# How large is the leading quantum correction to the Boltzmann drift term at a 10 nm barrier?

**Question.** In the semiclassical Boltzmann equation the force enters through $-V'(x)\,\partial f/\partial p$. I want to use it for electrons crossing the source-drain barrier of a silicon transistor, and the barrier is 10 nm wide. What is the first quantum correction to this term, including its sign? For which potentials does it vanish? And how large is it for my barrier?

---

**Answer.** For a parabolic band without collisions, the equation with its first correction is

$$\frac{\partial f}{\partial t}+\frac{p}{m}\frac{\partial f}{\partial x}-V'\frac{\partial f}{\partial p}+\frac{\hbar^2}{24}V'''\frac{\partial^3 f}{\partial p^3}-\dots=0 .$$

The correction vanishes for potentials up to quadratic. Otherwise its relative size scales as $(\lambda/L)^2$, where $L$ is the length scale of the potential and $\lambda$ is $\hbar$ divided by the momentum scale of $f$. The problems below derive this and then apply it to your barrier.

**Conventions.** Transport is along $x$. The electron sits in one band valley with energy $p^2/2m$, where $p$ is the crystal momentum measured from the valley minimum and $m$ is the effective mass along $x$. The envelope function obeys the effective-mass Schrödinger equation with potential energy $V(x)$. Primes on $V$ are $x$-derivatives. With $\rho(x_1,x_2)$ the density matrix, the Wigner function is

$$f(x,p)=\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}dy\;e^{-ipy/\hbar}\,\rho\!\left(x+\tfrac y2,\,x-\tfrac y2\right),$$

so that $\int f\,dp=\rho(x,x)$ is the electron density per length.

## Problem 1: separate position from coherence

*Write the equation of motion of $\rho$ in the mean position $x=(x_1+x_2)/2$ and the separation $y=x_1-x_2$.*

**Solution.** The von Neumann equation reads

$$i\hbar\,\partial_t\rho=\left[-\frac{\hbar^2}{2m}\left(\partial_{x_1}^2-\partial_{x_2}^2\right)+V(x_1)-V(x_2)\right]\rho .$$

The chain rule gives $\partial_{x_1}=\tfrac12\partial_x+\partial_y$ and $\partial_{x_2}=\tfrac12\partial_x-\partial_y$. The difference of squares is the product of the sum $\partial_x$ and the difference $2\partial_y$, so

$$\partial_{x_1}^2-\partial_{x_2}^2=2\,\partial_x\partial_y .$$

Dividing by $i\hbar$ gives

$$\partial_t\rho=\frac{i\hbar}{m}\,\partial_x\partial_y\rho+\frac{1}{i\hbar}\,\Delta V\,\rho,\qquad \Delta V=V\!\left(x+\tfrac y2\right)-V\!\left(x-\tfrac y2\right).$$

The potential enters through its difference between two points a distance $y$ apart.

## Problem 2: from the density matrix to the drift term

*Transform this equation to $f(x,p)$ and expand the potential term. Assume that $\rho$ vanishes for $|y|\to\infty$ and that $V$ is smooth enough for the expansion.*

**Solution.** Integration by parts turns $\partial_y$ into a factor $ip/\hbar$. The kinetic term becomes

$$\frac{i\hbar}{m}\cdot\frac{ip}{\hbar}\,\partial_x f=-\frac pm\,\partial_x f ,$$

which is the classical streaming term.

For the potential term, the even powers of $y$ cancel in the Taylor series:

$$\Delta V=yV'+\frac{y^3}{24}V'''+\frac{y^5}{2^4\cdot5!}V^{(5)}+\dots$$

Since $y\,e^{-ipy/\hbar}=i\hbar\,\partial_p e^{-ipy/\hbar}$, each factor $y$ becomes $i\hbar\,\partial_p$ acting on $f$. Therefore

$$\frac{1}{i\hbar}\left[i\hbar V'\partial_p+\frac{(i\hbar)^3}{24}V'''\partial_p^3+\frac{(i\hbar)^5}{2^4\cdot5!}V^{(5)}\partial_p^5+\dots\right]f
=V'\partial_pf-\frac{\hbar^2}{24}V'''\partial_p^3f+\frac{\hbar^4}{2^4\cdot5!}V^{(5)}\partial_p^5f-\dots$$

Moving everything to the left side gives

$$\partial_tf+\frac pm\partial_xf-V'\partial_pf+\frac{\hbar^2}{24}V'''\partial_p^3f-\frac{\hbar^4}{2^4\cdot5!}V^{(5)}\partial_p^5f+\dots=0. \tag{1}$$

If $V$ is a polynomial of degree two or less, then $\Delta V=yV'$ for every $y$. All corrections then vanish, whatever $f$ is. A uniform field and a parabolic barrier thus leave the classical drift term unchanged.

## Problem 3: which balance equations notice the correction?

*Multiply (1) by $p^k$ and integrate over $p$. Find the lowest $k$ for which a correction survives, and check its sign and factor independently. Assume that $f$ and its $p$-derivatives vanish fast enough for the boundary terms to drop out.*

**Solution.** Let $M_k=\int p^k f\,dp$. Three integrations by parts give

$$\int p^k\,\partial_p^3f\,dp=-k(k-1)(k-2)\,M_{k-3},$$

which is zero for $k=0,1,2$. The correction therefore adds no direct term to the balances of particle number, momentum and kinetic energy. It enters the third moment:

$$\partial_tM_3+\frac1m\partial_xM_4+3M_2V'-\frac{\hbar^2}{4}M_0V'''=0 .$$

The fifth-derivative term and all later ones drop out here, because they differentiate $p^3$ more than three times.

For the check, take $V=\kappa x^3$ and a real Gaussian packet $\psi\propto e^{-x^2/4a^2}$. Its Wigner function is a product of Gaussians with $\langle x^2\rangle=a^2$ and $\langle p^2\rangle=\hbar^2/4a^2$. Integrating the third-moment equation over $x$ gives

$$\frac{d\langle p^3\rangle}{dt}=-3\langle V'\rangle\langle p^2\rangle+\frac{\hbar^2}{4}\langle V'''\rangle=-\frac94\hbar^2\kappa+\frac32\hbar^2\kappa=-\frac34\hbar^2\kappa .$$

The operator route uses $\hat p^3=i\hbar^3\partial_x^3$ and no Wigner function:

$$\frac{i}{\hbar}\langle[V,\hat p^3]\rangle=-\hbar^2\int\psi\left[V\psi'''-(V\psi)'''\right]dx=-2\hbar^2\kappa\int x^3\psi\psi'''dx .$$

With $\psi'''=\left(\dfrac{3x}{4a^4}-\dfrac{x^3}{8a^6}\right)\psi$, $\langle x^4\rangle=3a^4$ and $\langle x^6\rangle=15a^6$, the last integral is $\tfrac94-\tfrac{15}8=\tfrac38$. The result is again $-\tfrac34\hbar^2\kappa$, which confirms both the factor $1/24$ and its sign.

## Problem 4: the scaling law

*Let $V$ vary on a length $L$ and $f$ on a momentum scale $\sigma$. How does the correction compare with the drift term?*

**Solution.** Write $V=V_0\,v(x/L)$ and $f=F(x/L,\,p/\sigma)$ with fixed dimensionless functions $v$ and $F$. The drift term then carries the prefactor $V_0/(L\sigma)$. The correction carries $\hbar^2V_0/(24L^3\sigma^3)$. Their ratio is

$$\frac{1}{24}\left(\frac{\lambda}{L}\right)^2,\qquad \lambda=\frac{\hbar}{\sigma},$$

times a ratio of derivatives of $v$ and $F$ that contains neither $\hbar$ nor the scales. The height $V_0$ cancels.

Here $\sigma$ must be the scale on which $f$ *varies* with $p$, which can be finer than its overall width. To see this, define the relative correction as the correction term divided by the classical one, wherever the latter is nonzero:

$$\varepsilon=\frac{(\hbar^2/24)\,V'''\,\partial_p^3f}{-V'\,\partial_pf} . \tag{2}$$

A ripple $\cos(pd/\hbar)$ in $f$, which belongs to coherence between points a distance $d$ apart, satisfies $\partial_p^3f=-(d/\hbar)^2\,\partial_pf$. For this part alone $\varepsilon=(d^2/24)\,V'''/V'$. The distance $d$ has taken the place of $\lambda$, and $\hbar$ has dropped out.

## Problem 5: thermal electrons on a Gaussian barrier

*Evaluate (2) for a nondegenerate thermal distribution and a smooth barrier,*

$$f=\frac{n}{\sqrt{2\pi}\,\sigma}\,e^{-p^2/2\sigma^2},\quad \sigma=\sqrt{mk_BT},\qquad V=V_0\,e^{-x^2/2s^2},$$

*with uniform density $n$.*

**Solution.** This $f$ is an initial state. Because it is uniform in $x$, its streaming term vanishes, and the potential term alone sets the initial rate $\partial_tf$. So $\varepsilon$ is the relative change of that rate.

Differentiating the two Gaussians gives

$$\frac{\partial_p^3f}{\partial_pf}=\frac{1}{\sigma^2}\left(\frac{p^2}{\sigma^2}-3\right),\qquad
\frac{V'''}{V'}=\frac{1}{s^2}\left(\frac{x^2}{s^2}-3\right).$$

With $\lambda=\hbar/\sqrt{mk_BT}$ and $u=p/\sigma$, equation (2) becomes

$$\boxed{\;\varepsilon=-\frac{1}{24}\left(\frac{\lambda}{s}\right)^2\left(3-\frac{x^2}{s^2}\right)\left(3-u^2\right)\;} \tag{3}$$

At $x=0$ or $u=0$ both terms in (2) vanish, and (3) gives the limit of their ratio. For slow electrons near the top,

$$\varepsilon\to-\frac38\left(\frac{\lambda}{s}\right)^2 .$$

The negative sign means that $f$ initially changes more slowly than the classical drift term predicts. Near the top, the sign reverses for $|u|>\sqrt3$.

## Problem 6: sum all orders near the barrier top

*Keep $\Delta V$ unexpanded and find the ratio $R$ of the full potential term to the classical drift term as $x\to0$.*

**Solution.** The density matrix belonging to the thermal $f$ is $\rho=n\,e^{-y^2/2\lambda^2}$. Since $\Delta V$ is odd in $y$, only the sine part of the exponential contributes:

$$R=\frac{\int\sin(py/\hbar)\,\Delta V\,e^{-y^2/2\lambda^2}dy}{\int\sin(py/\hbar)\,yV'\,e^{-y^2/2\lambda^2}dy}.$$

To first order in $x$,

$$\Delta V\to 2x\,V'\!\left(\tfrac y2\right)=-\frac{xy}{s^2}V_0\,e^{-y^2/8s^2},\qquad yV'(x)\to-\frac{xy}{s^2}V_0 .$$

The full term thus differs from the classical one by the factor $e^{-y^2/8s^2}$ under the integral. Put $y=\lambda\eta$ and $b=1+\lambda^2/4s^2$. The standard integral

$$\int_{-\infty}^{\infty}\eta\sin(u\eta)\,e^{-b\eta^2/2}d\eta=\sqrt{2\pi}\,u\,b^{-3/2}e^{-u^2/2b}$$

in the numerator, and the same with $b=1$ in the denominator, give

$$R(u)=b^{-3/2}\exp\!\left[\frac{u^2}{2}\,\frac{b-1}{b}\right]. \tag{4}$$

To first order in $b-1$ this is $R-1=-\tfrac12(b-1)(3-u^2)=-\tfrac18(\lambda/s)^2(3-u^2)$, in agreement with (3) at $x=0$.

For $u\to0$ the ratio is $b^{-3/2}$. This is a convex function of $b$, so it lies above its tangent at $b=1$. The leading correction therefore overstates the reduction for slow electrons at the top, for any $\lambda/s>0$.

## Problem 7: the 10 nm source-drain barrier

*Model the barrier as a Gaussian with a full width at half maximum $w=$ 10 nm, at $T=$ 300 K. Take an assumed effective mass of 0.2 $m_e$ along the channel, where $m_e$ is the free-electron mass. How large is the correction, how does it depend on the mass, and how wide must a barrier be for it to become small?*

**Solution.** The half-maximum condition gives $s=w/(2\sqrt{2\ln2})=$ 4.25 nm. The thermal length is $\lambda=\hbar/\sqrt{mk_BT}=$ 3.84 nm. Hence $\lambda/s=$ 0.904 and $b=$ 1.20.

Near the top of this model barrier, (3) and (4) give the following changes relative to the classical drift term:

| $u=p/\sigma$ | leading correction (%) | all orders, $R-1$ (%) |
|---|---|---|
| $u\to0$ | −30.6 | −24.3 |
| 1 | −20.4 | −17.6 |
| 2 | 10.2 | 6.23 |

For slow electrons the leading term overstates the reduction, as Problem 6 requires. The sign change also shifts. Setting $R=1$ in (4) gives

$$u^2=\frac{3b\ln b}{b-1},$$

or $u=$ 1.81, compared with 1.73 at leading order.

At the half-maximum points the leading correction for slow electrons is smaller in size than at the top. There $x^2/s^2=2\ln2$, and (3) gives −16.5 % for $u\to0$.

**Mass.** Since $\lambda^2\propto1/(mT)$, the leading correction at fixed $x$, $s$ and $u$ is inversely proportional to both mass and temperature. An assumed heavier mass of 0.9 $m_e$, at the same barrier width and temperature, gives:

- a thermal length of 1.81 nm
- a leading correction of −6.81 % for slow electrons at the top
- an all-order change of −6.44 % for the same electrons

**Width.** Suppose the leading reduction for slow electrons at the top may be at most a fraction $\delta=$ 0.01. Then $\tfrac38(\lambda/s)^2\le\delta$ requires

$$w\ge2\sqrt{2\ln2}\;\lambda\sqrt{\frac{3}{8\delta}} .$$

For the lighter mass this is 55.4 nm. The all-order reduction at that width is 0.992 %, which also meets the limit.

The width condition can be read from the reduction for slow electrons at the barrier top, plotted here against $w$ for the lighter mass of 0.2 $m_e$ at 300 K. The leading correction falls as $1/w^2$ and meets the limit $\delta$ at 55.4 nm. The all-order reduction stays below it, clearly so for narrow barriers, and the two merge as the barrier widens.

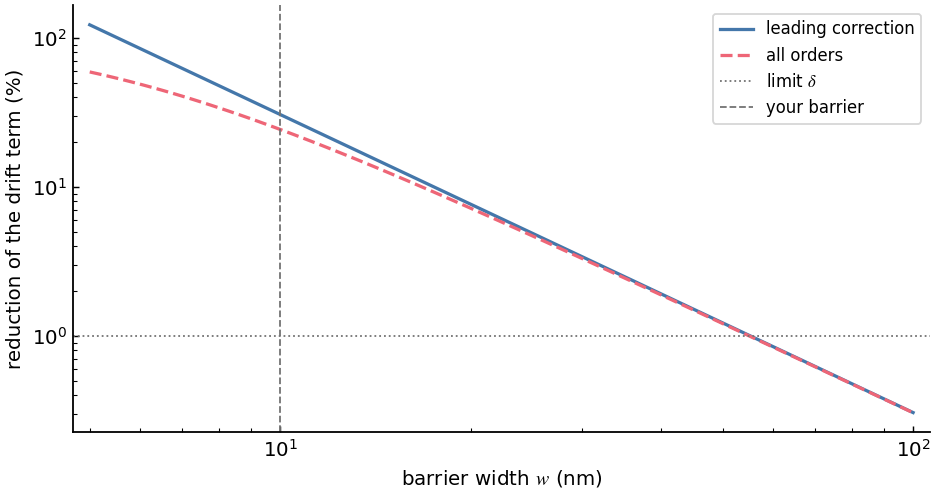

So for your barrier, modelled with the lighter mass, the classical drift term overstates the initial rate of change for slow thermal electrons near the top. The correct rate is 0.757 times the classical one. This number rests on the Gaussian barrier shape, the parabolic band, the assumed mass and the uniform thermal initial state. It does not depend on the barrier height.